\section*{One blocking law for four ways of clogging a membrane}

A suspension is driven through a membrane at constant pressure difference $\Delta p$. I write $V$ for the filtrate volume collected up to time $t$, with $V=0$ at $t=0$. The flow is $Q=dV/dt$, and its initial value is $Q_0$. I want to show that complete, standard, intermediate and cake blocking all obey
\begin{equation}
\frac{d^2t}{dV^2}=k\left(\frac{dt}{dV}\right)^{n},\qquad n=2,\ \tfrac32,\ 1,\ 0,
\label{law}
\end{equation}
in that order, with a constant $k>0$ that differs from one mechanism to the next. I also want to see where the four exponents come from.

\subsection*{Premises shared by all four mechanisms}

I fix the following before treating any mechanism.
\begin{itemize}
\item The pressure difference, the temperature and the filtrate viscosity $\mu$ are constant.
\item All feed liquid passes through the filter. The feed composition is constant and the solids are retained, so the retained amount is proportional to $V$.
\item The flow is slow enough to be linear in $\Delta p$, and the deposit changes slowly enough for the steady-flow relations to hold at each instant.
\item The number of particles is large, so I treat the deposit as a continuous function of $V$.
\end{itemize}
The face area of the filter is $A$ and the resistance of the clean membrane is $R_m$, defined by Darcy's law:
\begin{equation}
Q_0=\frac{A\,\Delta p}{\mu R_m}.
\label{clean}
\end{equation}

As long as $Q>0$, $V$ grows strictly with $t$. I can therefore use $V$ as the independent variable, and the inverse function has the slope $dt/dV=1/Q$. One more derivative gives
\begin{equation}
\frac{d^2t}{dV^2}=-\frac{1}{Q^2}\frac{dQ}{dV}.
\label{second}
\end{equation}
So each mechanism needs one thing from me: the flow as a function of the collected volume. To compare the results I introduce the relative flow $q=Q/Q_0$ and the initial fractional loss of flow per unit volume,
\begin{equation}
\beta=-\left.\frac{dq}{dV}\right|_{V=0}.
\label{beta}
\end{equation}
Its unit is an inverse volume for every mechanism, whereas the unit of $k$ depends on $n$.

\subsection*{Complete blocking}

Here I assume that each arriving particle seals membrane area that was still open, and that no particle lands on another. Let $\sigma$ be the area sealed per unit filtrate volume. The open area is then $A-\sigma V$. The open parts work in parallel under the same $\Delta p$, and I assume that sealing one part leaves the flux through the others unchanged. The flux there stays at $Q_0/A$, so
\begin{equation}
Q=\frac{Q_0}{A}(A-\sigma V)=Q_0(1-\beta V),\qquad \beta=\frac{\sigma}{A}.
\label{complete}
\end{equation}
The slope is $dQ/dV=-\beta Q_0$. Inserting it into (\ref{second}) yields
\begin{equation}
\frac{d^2t}{dV^2}=\frac{\beta Q_0}{Q^2}=\beta Q_0\left(\frac{dt}{dV}\right)^2 .
\end{equation}
This is (\ref{law}) with $n=2$ and $k=\beta Q_0$, valid for $V<1/\beta$.

\subsection*{Standard blocking}

Now the particles enter the pores and coat their walls. I model the membrane as $N$ equal, parallel, cylindrical pores of length $L$ and initial radius $r_0$. The pores carry the whole flow resistance, and the deposit narrows each of them uniformly to a radius $r$. Let $\varphi$ be the deposit volume, voids included, per unit filtrate volume. The volume balance reads
\begin{equation}
N\pi L\,(r_0^2-r^2)=\varphi V .
\end{equation}
With the initial pore volume $V_p=N\pi r_0^2L$ this becomes
\begin{equation}
\frac{r^2}{r_0^2}=1-\frac{\varphi V}{V_p}.
\label{radius}
\end{equation}
For developed laminar flow in a long cylinder the Hagen--Poiseuille law gives
\begin{equation}
Q=\frac{N\pi r^4\Delta p}{8\mu L},
\end{equation}
so that $q=(r/r_0)^4$. This is the square of (\ref{radius}):
\begin{equation}
Q=Q_0\left(1-\frac{\beta V}{2}\right)^2,\qquad \beta=\frac{2\varphi}{V_p}.
\label{standard}
\end{equation}
The factor 2 in $\beta$ follows from definition (\ref{beta}), since the square loses flow at twice the rate at which its base shrinks. I differentiate the inverse flow directly:
\begin{equation}
\frac{d^2t}{dV^2}=\frac{d}{dV}\,\frac{1}{Q_0}\left(1-\frac{\beta V}{2}\right)^{-2}
=\frac{\beta}{Q_0}\left(1-\frac{\beta V}{2}\right)^{-3}.
\end{equation}
From (\ref{standard}) the last bracket is $(Q/Q_0)^{-3/2}$, and hence
\begin{equation}
\frac{d^2t}{dV^2}=\beta Q_0^{1/2}\left(\frac{dt}{dV}\right)^{3/2}.
\end{equation}
This is (\ref{law}) with $n=3/2$ and $k=\beta Q_0^{1/2}$, valid for $V<2/\beta$.

\subsection*{Intermediate blocking}

I return to particles that seal area at the surface, but now they may land on particles already there. My premise is that a particle meets open membrane with a probability equal to the open fraction $A_o/A$. A particle that meets open membrane seals its full share of area, and one that lands on the deposit seals nothing. With $\sigma$ now the area that the particles in a unit filtrate volume would seal if all of them met open membrane,
\begin{equation}
\frac{dA_o}{dV}=-\sigma\,\frac{A_o}{A},\qquad A_o(0)=A .
\end{equation}
The solution is $A_o=A\,e^{-\sigma V/A}$. The flux through the open area is again $Q_0/A$, by the same parallel argument as in complete blocking, so
\begin{equation}
Q=Q_0e^{-\beta V},\qquad \beta=\frac{\sigma}{A}.
\label{intermediate}
\end{equation}
Then $dQ/dV=-\beta Q$, and (\ref{second}) gives
\begin{equation}
\frac{d^2t}{dV^2}=\frac{\beta}{Q}=\beta\,\frac{dt}{dV}.
\end{equation}
This is (\ref{law}) with $n=1$ and $k=\beta$.

\subsection*{Cake blocking}

In the last mechanism the particles form a permeable layer on top of the membrane, and the membrane itself keeps its resistance. Let $c$ be the dry mass deposited per unit filtrate volume. The layer carries the mass $cV/A$ per unit area. I assume that it is uniform and incompressible, with a constant specific resistance $\alpha$, so that its resistance is $\alpha cV/A$. Layer and membrane are crossed in series by the same flow. Their pressure drops add up to $\Delta p$, and so their resistances add:
\begin{equation}
\frac{dt}{dV}=\frac1Q=\frac{\mu}{A\,\Delta p}\left(R_m+\frac{\alpha cV}{A}\right).
\label{cake}
\end{equation}
The right-hand side is linear in $V$, so its derivative is a constant:
\begin{equation}
\frac{d^2t}{dV^2}=\frac{\mu\alpha c}{A^2\Delta p}.
\label{kc}
\end{equation}
This is (\ref{law}) with $n=0$. To bring it into the common notation I factor out $R_m$ in (\ref{cake}) and use (\ref{clean}):
\begin{equation}
Q=\frac{Q_0}{1+\beta V},\qquad \beta=\frac{\alpha c}{AR_m},\qquad k=\frac{\beta}{Q_0}.
\label{cakeq}
\end{equation}

\subsection*{Where the exponents come from}

The four flow curves have a common shape. I consider a flow that is the $p$-th power of a quantity changing linearly with $V$:
\begin{equation}
Q=Q_0\left(1-\frac{\beta V}{p}\right)^{p}.
\label{family}
\end{equation}
The divisor $p$ ensures that $\beta$ keeps the meaning given in (\ref{beta}). Differentiating $1/Q$ gives
\begin{equation}
\frac{d^2t}{dV^2}=\frac{\beta}{Q_0}\left(1-\frac{\beta V}{p}\right)^{-p-1}
=\frac{\beta}{Q_0}\left(\frac{Q_0}{Q}\right)^{1+1/p},
\end{equation}
where the second step uses (\ref{family}) to replace the bracket by $(Q/Q_0)^{1/p}$. Comparison with (\ref{law}) shows that
\begin{equation}
n=1+\frac1p,\qquad k=\beta\,Q_0^{\,n-1}.
\label{np}
\end{equation}

Now I can read off each exponent from the physics.
\begin{itemize}
\item Complete blocking: the open area falls linearly and the flow is proportional to it. So $p=1$ and $n=2$.
\item Standard blocking: the cross-section of a pore falls linearly and the flow goes as its square. So $p=2$ and $n=3/2$.
\item Cake blocking: the resistance rises linearly and the flow is its inverse. So $p=-1$ and $n=0$.
\item Intermediate blocking: as $p\to\infty$ the power in (\ref{family}) tends to $e^{-\beta V}$. So $n=1$.
\end{itemize}
The values of $k$ found one by one agree with the second relation in (\ref{np}).

\subsection*{The converse: from the law back to the flow}

So far each mechanism implies (\ref{law}). I also want the reverse, because a flow record is to be turned into a prediction. Combining (\ref{second}) with (\ref{law}) and dividing by $Q_0$, I get
\begin{equation}
\frac{dq}{dV}=-\beta q^{2-n},\qquad q(0)=1 .
\label{qv}
\end{equation}
For $n\neq1$ I multiply by $(n-1)q^{n-2}$. The left side becomes the derivative of $q^{n-1}$ and the right side becomes a constant, so
\begin{equation}
q^{n-1}=1-(n-1)\beta V .
\label{qsol}
\end{equation}
For $n=1$ the solution of (\ref{qv}) is $q=e^{-\beta V}$. Each $n$ thus fixes one flow curve once $Q_0$ and $\beta$ are known, and for the four exponents these are the curves (\ref{complete}), (\ref{standard}), (\ref{intermediate}) and (\ref{cakeq}).

A consequence is the capacity of the filter. For $n>1$ the right side of (\ref{qsol}) reaches zero at
\begin{equation}
V_{\max}=\frac{1}{(n-1)\beta},
\label{vmax}
\end{equation}
which is $1/\beta$ for complete and $2/\beta$ for standard blocking. For $n=1$ and $n=0$ the flow stays positive at every finite $V$, and these two laws set no upper limit to the volume.

The curves can also be ranked. Dividing (\ref{qv}) by $q$ and inserting (\ref{qsol}) gives, after integration,
\begin{equation}
\ln q=-\int_0^{\beta V}\frac{ds}{1-(n-1)s},
\label{rank}
\end{equation}
and this form covers $n=1$ as well. As long as the denominator is positive, the integrand grows with $n$ at each $s>0$. For equal $Q_0$ and $\beta$, a larger $n$ therefore means a smaller flow at the same volume, and a longer time to collect it.

\subsection*{The same laws in time}

A clock is often easier to use than a volume axis, so I convert. The chain rule gives $dq/dt=Q\,dq/dV=Q_0\,q\,dq/dV$, and with (\ref{qv})
\begin{equation}
\frac{dq}{dt}=-\beta Q_0\,q^{3-n}.
\label{qt}
\end{equation}
For $n\neq2$ I multiply by $(n-2)q^{n-3}$ and integrate:
\begin{equation}
q^{n-2}=1+(2-n)\beta Q_0t .
\label{tsol}
\end{equation}
For $n=2$ the result is $q=e^{-\beta Q_0t}$. Eliminating $q$ between the time and volume forms gives one relation per mechanism.

Complete blocking has $q=1-\beta V$, hence
\begin{equation}
V=\frac{1-e^{-\beta Q_0t}}{\beta}.
\end{equation}
Standard blocking has $q^{-1/2}=1+\beta Q_0t/2$ and $q^{1/2}=1-\beta V/2$. The product of the two right-hand sides is 1, and solving for $t/V$ gives
\begin{equation}
\frac tV=\frac1{Q_0}+\frac{\beta t}{2}.
\label{lines}
\end{equation}
Intermediate blocking has $q^{-1}=1+\beta Q_0t$, and since $q^{-1}=e^{\beta V}$,
\begin{equation}
V=\frac1\beta\ln(1+\beta Q_0t).
\label{inttime}
\end{equation}
For cake blocking I integrate $dt/dV=(1+\beta V)/Q_0$ from zero and divide by $V$:
\begin{equation}
\frac tV=\frac1{Q_0}+\frac{\beta V}{2Q_0}.
\label{caketime}
\end{equation}
Standard and cake blocking both give a straight line for $t/V$, the first against $t$ and the second against $V$.

\subsection*{Reading $n$ from a flow record}

Multiplying (\ref{qv}) by $Q_0$ and using (\ref{np}), I have $-dQ/dV=kQ^{2-n}$. With $Q$ and $dQ/dV$ expressed as numbers in fixed units, the logarithm gives
\begin{equation}
\frac{d\ln(-dQ/dV)}{d\ln Q}=2-n .
\label{slope}
\end{equation}
If I differentiate the flow with respect to time instead, (\ref{qt}) makes the corresponding slope $3-n$. I have to keep the two apart: reading the time slope as if it were the volume slope lowers the inferred $n$ by one and turns intermediate blocking into cake blocking.

\subsection*{Effect of the pressure}

In all four mechanisms $\beta$ is built from geometry, the amount of solids and, for the cake, $\alpha$ and $R_m$. If these do not depend on pressure, neither does $\beta$. Equation (\ref{qsol}) then gives the same $q(V)$ at every $\Delta p$, and
\begin{equation}
t=\frac{1}{Q_0}\int_0^V\frac{dV'}{q(V')}
\label{pressure}
\end{equation}
scales as $1/Q_0$, that is, as $1/\Delta p$. Doubling the pressure difference halves the time to a given volume. The constant $k=\beta Q_0^{n-1}$ scales as $(\Delta p)^{n-1}$: it is proportional to $\Delta p$ for complete blocking, independent of it for intermediate blocking, and inversely proportional to it for the cake.

\subsection*{Illustration: resin fines on a polyethersulfone filter}

I take a water line in which fines from an ion-exchange resin form a layer on a polyethersulfone filter. The layer is the cake mechanism, so $n=0$. The filter area is 0.5~m$^2$ and the pressure difference is 50~kPa. The remaining parameters are assumed, and the results belong to this model filter: an assumed viscosity of 0.001~Pa\,s, an assumed membrane resistance of 10¹¹~m$^{-1}$, an assumed specific layer resistance of 10¹²~m/kg and an assumed 0.01~kg of fines deposited per cubic metre of filtrate.

Equation (\ref{clean}) gives the clean flow $Q_0=$ 250~cm$^3$/s. Equation (\ref{cakeq}) gives $\beta=$ 0.200~m$^{-3}$, and $k=\beta/Q_0=$ 800~s/m$^6$. The times follow from (\ref{caketime}) and the flows from (\ref{cakeq}):

\begin{center}
\begin{tabular}{ccc}
$V$ (m$^3$) & $t$ (h) & $Q$ (cm$^3$/s)\\
\hline
2 & 2.67 & 179\\
4 & 6.22 & 139\\
6 & 10.7 & 114\\
8 & 16 & 96.2
\end{tabular}
\end{center}

The table shows the law at work. Since $t$ is quadratic in $V$, its second difference over equal volume steps $h$ is $kh^2$ without remainder. With $h=$ 2~m$^3$, each step takes 0.889~h longer than the one before it. At the last entry the layer resistance is 1.60 times that of the membrane.

To see what the exponent does to the forecast, I keep $Q_0$ and $\beta$ and change the mechanism. Intermediate blocking would need 22.0~h for 8~m$^3$ by (\ref{inttime}), and standard blocking 44.4~h by (\ref{lines}). Complete blocking would never deliver that volume, since by (\ref{vmax}) it stops at 5~m$^3$. With the layer, the model filter delivers it in 16~h.

The four forecasts leave the origin with the same slope and then fan out, the collected volume at any later time being smaller for larger $n$. Plotted is $V$ against $t$ for the four mechanisms, all with $Q_0=$ 250~cm$^3$/s and $\beta=$ 0.200~m$^{-3}$; the horizontal line marks 8~m$^3$. The curves for cake, intermediate and standard blocking cross this line one after the other, while the one for complete blocking levels off below it.

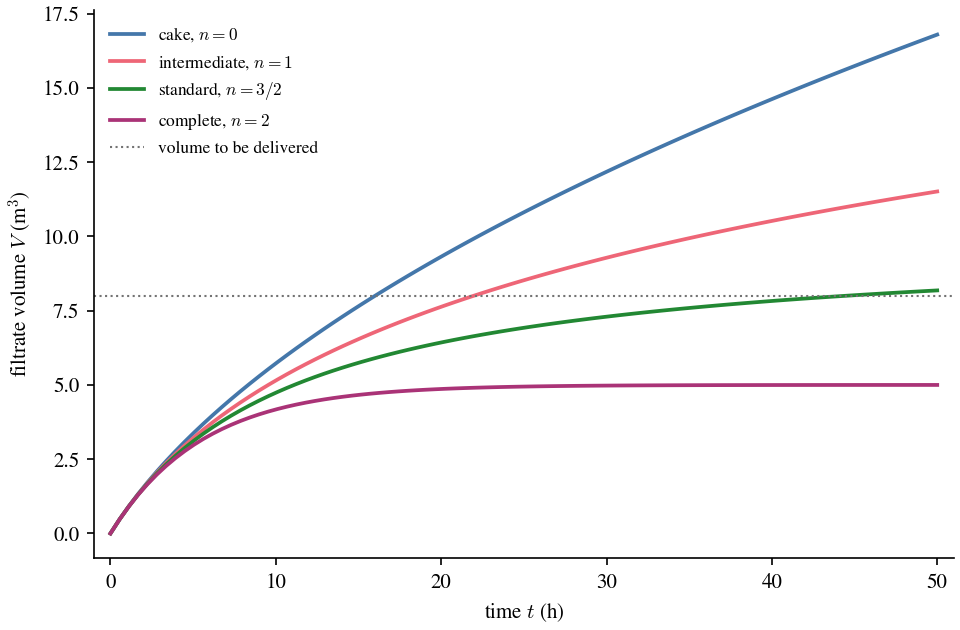

